The figure has two stacked panels with the same horizontal axis: the tilt of three spins from a common cone axis, from 0° (parallel) to 90° (flat, 120° apart). They come from a model of one electron hopping around a triangle of fixed classical spins, with hopping energy $t=0.2$ eV. The exchange energy $J$ favours alignment of the electron's spin with the local one. Red dash-dotted curves are for $J=0.4$ eV, blue dashed for 1 eV, and solid black for the limit of perfect alignment.

The upper panel shows the size of the phase that the spins give the electron around the loop. All three curves bend upwards from 0° to 180°. In between, red is highest and black lowest: at 45° tilt they stand near 57° and 28°.

The lower panel shows the smaller of the two spacings between the three lowest levels. Each curve rises from zero to a sharp peak, then falls more steeply back to zero. The red peak is the highest, at about 0.255 eV; blue reaches 0.225 eV and black 0.20 eV. Dotted vertical lines in matching colours run through both panels at the peak tilts, near 59°, 67° and 70.5°. In the upper panel, each meets its own curve at 90°.

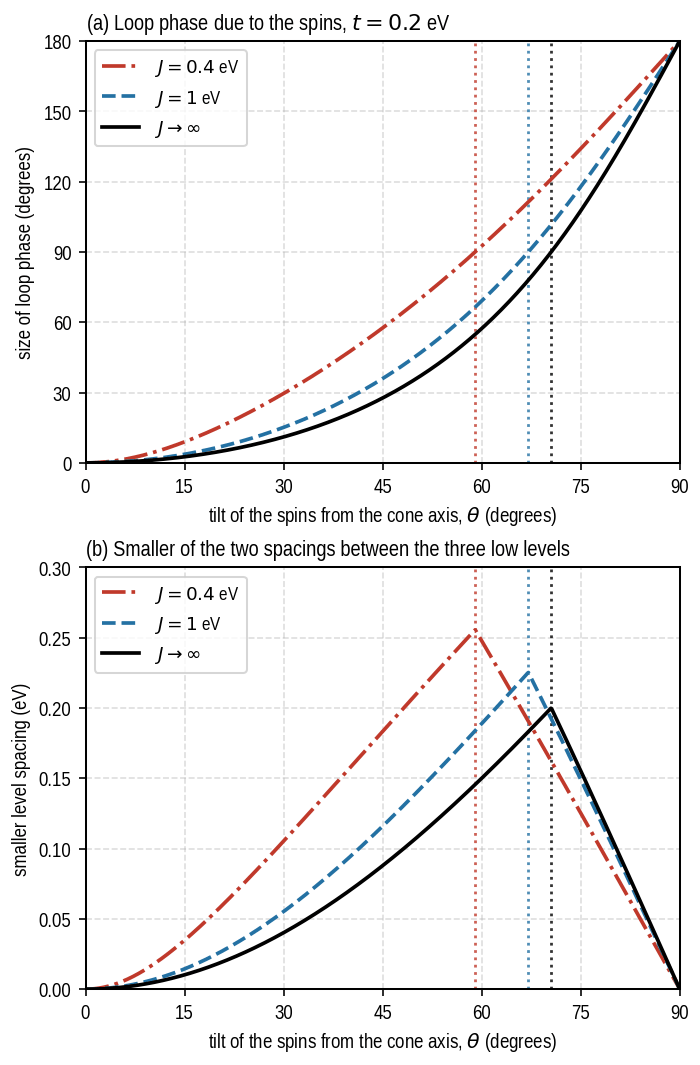

Suppose the purpose is to keep the middle level as far as possible from both neighbours. At zero phase it merges with the level above, at 180° with the level below. A phase of 90° puts it exactly halfway, and there the smaller spacing peaks. If $J$ is known, set the tilt at the dotted line of that colour. Weaker exchange, among the cases drawn, needs less tilt and gives a larger best spacing.

If $J$ is known only to be 0.4 eV or more, the safest setting is where the rising black curve crosses the falling red one, just to the right of the blue dotted line. Raising $J$ lowers the upper spacing and widens the lower one, so these two branches bound every case in that range. The crossing guarantees slightly more than 0.18 eV. Tuning for red instead would leave only about 0.15 eV if the alignment proved perfect; tuning for black would leave about 0.16 eV if $J$ were 0.4 eV.

The lopsided peaks also matter for tolerances. Too much tilt costs more than the same amount too little, so with a known $J$ but an uncertain angle, aim slightly below the peak.

For a different purpose, exciting only one of the two transitions by choice of photon energy, avoid the peak: the two spacings are equal there.

These settings hold for an isolated triangle without spin–orbit coupling, which would shift the phase and with it the best tilt. In a crystal, the levels broaden into bands, so there the angles are starting points for a band calculation.